SUBLINEAR PHOTOCONDUCTIVITY FROM EXPONENTIAL TAIL STATES: PREDICT THE RESPONSE

A film of a model hydrogenated amorphous silicon is cooled to 200 K and lit steadily and uniformly. Light creates G electron-hole pairs per volume and time. How does the photocurrent respond when one condition changes? Build the rule first, then predict each answer before reading on.

THE MODEL

Depths are measured downward from the conduction-band edge Ec. The electron quasi-Fermi level lies at depth D, so the free-electron density is

n = Nc e^(−D/kT),

where Nc is the effective density of band states and k is Boltzmann's constant. The conduction-band tail has, per volume and energy at depth z, the density of states

g(z) = (Nt/kT0) e^(−z/kT0).

Here Nt is the total density of tail states and T0 > T is the characteristic temperature of the tail.

The premises are these:
• Tail states between the two quasi-Fermi levels are recombination centres. Shallower tail states only trap and release electrons. The boundary at D is taken as sharp.
• A fixed fraction of the centres is empty and can capture an electron. The coefficient C contains this fraction and the capture coefficient.
• All recombination passes through these centres, and the electron density in the dark is neglected.
• Electrons carry the current, with density J = qμnF. The mobility μ and the field F stay fixed, so J changes by the same factor as n.
• Nc, Nt and C do not depend on temperature.

Stop and predict: if more light raises n, does the number of centres stay the same?

It grows. A larger n means a smaller D, and the quasi-Fermi level sweeps over more tail states. With the hole quasi-Fermi level at depth Dp, the density of centres is the integral of g from D to Dp:

Nr = Nt [e^(−D/kT0) − e^(−Dp/kT0)].

The second term is dropped, which requires Dp − D to be many times kT0. Since e^(−D/kT) = n/Nc,

Nr = Nt (n/Nc)^(T/T0).

In the steady state generation equals recombination, G = C n Nr. Inserting Nr gives

G = C Nc Nt (n/Nc)^(1 + T/T0).

Solving for n gives

n = Nc x^γ, with x = G/(C Nc Nt) and γ = T0/(T + T0).

Thus n and J vary as G^γ. Because T/T0 lies between 0 and 1, γ = 1/(1 + T/T0) lies between 1/2 and 1. The photocurrent is sublinear.

THE STARTING POINT

The assumed parameters are T0 = 400 K, Nc = 10²⁰ cm⁻³, Nt = 10²⁰ cm⁻³, C = 10⁻⁹ cm³/s and G = 10²⁰ cm⁻³ s⁻¹. All results below belong to this model. They give

x = 1.00 × 10⁻¹¹
γ = 0.667
n = 4.64 × 10¹² cm⁻³
D = 0.291 eV
Nr = 2.15 × 10¹⁶ cm⁻³.

The hole quasi-Fermi level is assumed to lie at least 1.2 eV below Ec. The dropped term, relative to the one kept, is then at most 1.1 × 10⁻⁹ in the starting state and in each of the first four changes below.

CHANGE 1: MORE LIGHT

G is raised by a factor of 10. Everything else stays at its starting value.

Stop and predict: does n rise by the same factor, by more, or by less?

Reasoning: more light raises n, but a higher n also brings in more centres. Each electron then survives for a shorter time, because its lifetime is 1/(C Nr). So n rises by less than the light does.

Calculation: n grows by the factor 10^γ = 4.64. The lifetime changes by the factor 10^(γ−1) = 0.464. The product of 10 and this lifetime factor is the growth of n, as n = G/(C Nr) demands.

CHANGE 2: A WARMER FILM

Return to the starting light and warm the film from 200 K to 300 K, still below T0.

Stop and predict two things: does n rise or fall, and does the exponent rise or fall?

Reasoning: hold n fixed for a moment. The depth D = kT ln(Nc/n) grows with T, because n is smaller than Nc. A deeper quasi-Fermi level leaves fewer centres above the hole level. Recombination then falls short of generation, and n must rise until they balance. The exponent moves the other way. Nr varies as n^(T/T0), a stronger growth at higher T, so added light is opposed more strongly.

Calculation: the new exponent is γ′ = 0.571, down from 0.667. The density changes by

n′/n = x^(γ′−γ) = 11.2.

This exceeds 1 because x < 1 and γ′ < γ. The depth D moves from 0.291 eV to 0.374 eV. The warm film carries more photocurrent, yet its current responds more weakly to a given relative change of light.

CHANGE 3: A BROADER TAIL

Return to 200 K and raise T0 from 400 K to an assumed 500 K, with the total Nt held fixed.

Stop and predict: the exponent γ rises. Does n rise with it?

Reasoning: at fixed n and T the depth D is fixed. A broader tail places a larger share of its states below D, since e^(−D/kT0) grows with T0. There are more centres at the same n, so n must fall. A larger exponent does not mean a larger current here, because it acts on x, which is smaller than 1.

Calculation: γ rises to 0.714, and n changes by the factor x^(γ′−γ) = 0.299, where γ′ now denotes the exponent of the broader tail.

CHANGE 4: MORE TAIL STATES

Restore T0 = 400 K and double Nt.

Stop and predict: is n halved?

Reasoning: more centres lower n. But a lower n makes D larger, and some of the tail states drop out of the set of centres. This feedback softens the loss, so n keeps more than half its value. The exponent does not contain Nt and stays as it was.

Calculation: x is halved, so n changes by the factor 2^(−γ) = 0.630. The density of centres grows by 2^γ = 1.59, which is less than a doubling. The product of the two factors is 1, as it must be at unchanged G.

LAST QUESTION: DOES WARMING HELP AS MUCH IN BRIGHT LIGHT?

Change 2 warmed the film at the starting light. Repeat the warming with G larger by a factor of 10 at both temperatures.

Stop and predict: is the gain from warming larger or smaller than before?

Reasoning: the added light raises n in both films, but the warm film has the smaller exponent and gains less from it. The ratio of warm to cold density must shrink.

Calculation: with γ′ again the exponent at 300 K, the ratio is multiplied by 10^(γ′−γ) = 0.803. It falls from 11.2 to 8.96. Warming still raises the photocurrent, but by a smaller factor.

The free-electron density n is plotted against the generation rate G on logarithmic axes, so the slope of each line is its exponent γ. The starting film (200 K) and the warmer film (300 K) have T0 = 400 K, the broader tail has T0 = 500 K at 200 K, and Nc, Nt and C keep their starting values. The warmer film has the highest line but the smallest slope, the broader tail has the lowest line but the largest slope, and the lines draw closer together as the light grows.

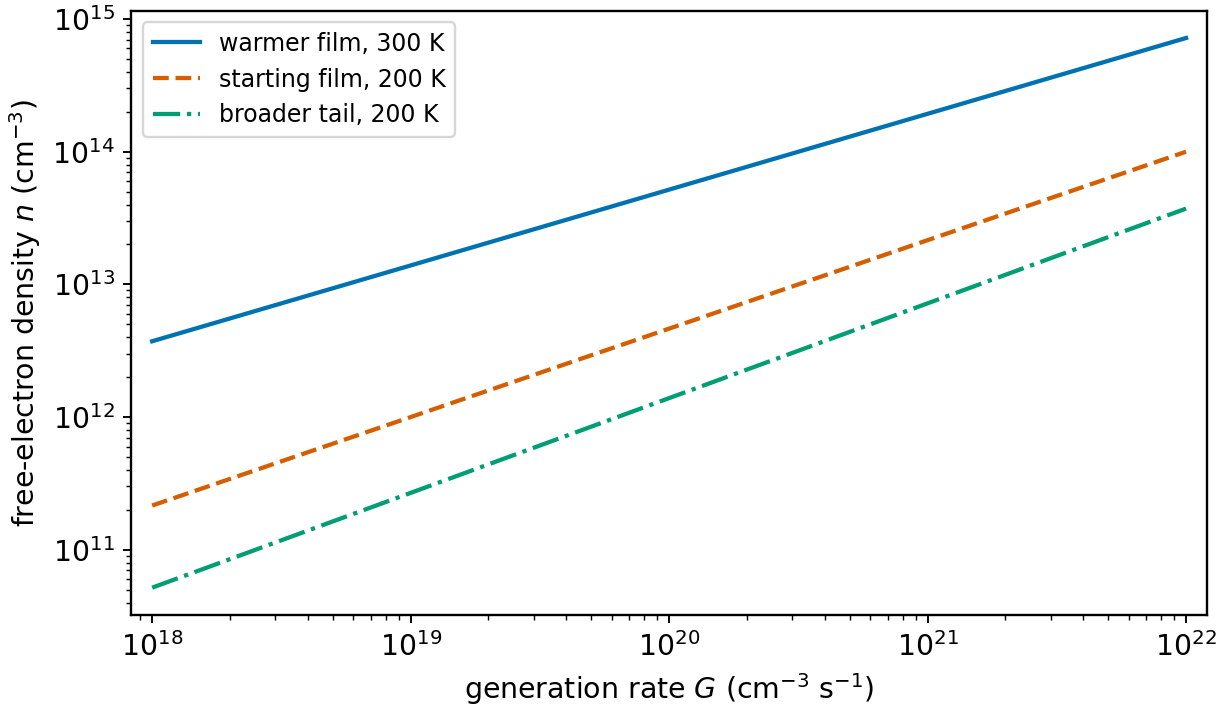

